# Setting a stopping rule for floating Gaussians

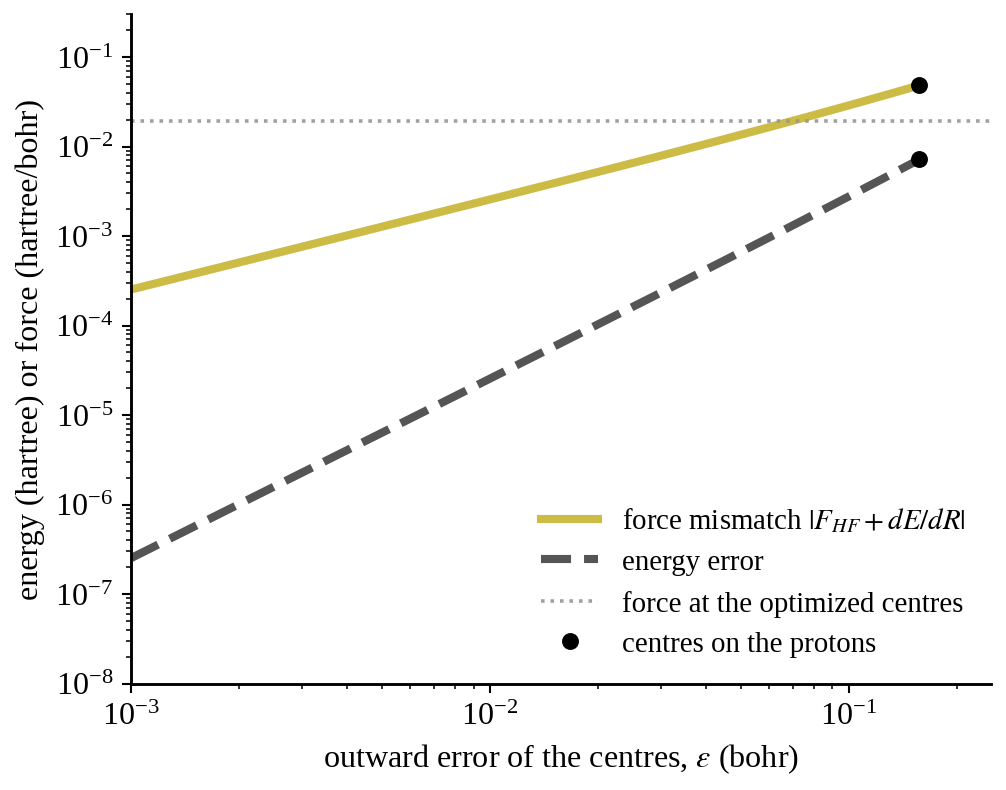

In this model of H₂⁺, the protons are 2 bohr apart and the electron occupies two equal Gaussians of fixed width. An optimizer moves their centres to minimize the energy $E$. Here $\epsilon$ is each centre's outward distance from its optimum. The mismatch compares the electrostatic force $F_{HF}$ with $-dE/dR$, where $R$ is the proton separation and the misplaced centres ride with the protons.

**1. Between $\epsilon=10^{-3}$ and $10^{-2}$ bohr, how do the two climbs compare?**

The dashed line climbs twice as many decades as the yellow one. Near a minimum, the energy error grows as $\epsilon^2$, but the energy slope grows as $\epsilon$. The mismatch follows that slope.

**2. Suppose you accept an energy error of $10^{-3}$ hartree. What mismatch comes with it, and what does a limit 100 times tighter gain?**

Find $10^{-3}$ hartree on the dashed line, then go straight up to yellow. The mismatch is about 0.017 hartree/bohr, nearly as large as the entire force at the optimized centres (dotted). At $10^{-5}$ hartree it is still about 0.0016 hartree/bohr: a hundredfold tighter energy limit makes the force only about ten times better.

**3. At the left edge, divide the energy error by the mismatch. Why does the quotient equal $\epsilon$?**

When $R$ grows by $dR$, each centre rides outward by $dR/2$, so the mismatch is $\tfrac12\,dE/d\epsilon$. For an energy error $c\epsilon^2$, this gives $c\epsilon$, and the quotient is $\epsilon$. At the black dots it is about 0.15 bohr, slightly below their position on the axis: the parabola has begun to fail.

**4. You want a mismatch below $10^{-4}$ hartree/bohr. What should the optimizer test?**

At the left edge the mismatch is about $2.5\times10^{-4}$, so it must fall 2.5-fold. The energy error then falls $2.5^2$-fold, from $2.5\times10^{-7}$ to $4\times10^{-8}$ hartree. Testing the slope is more direct: stop when $|dE/d\epsilon|<2\times10^{-4}$ hartree/bohr. This makes the force consistent with the model's energy; it does not improve the model itself.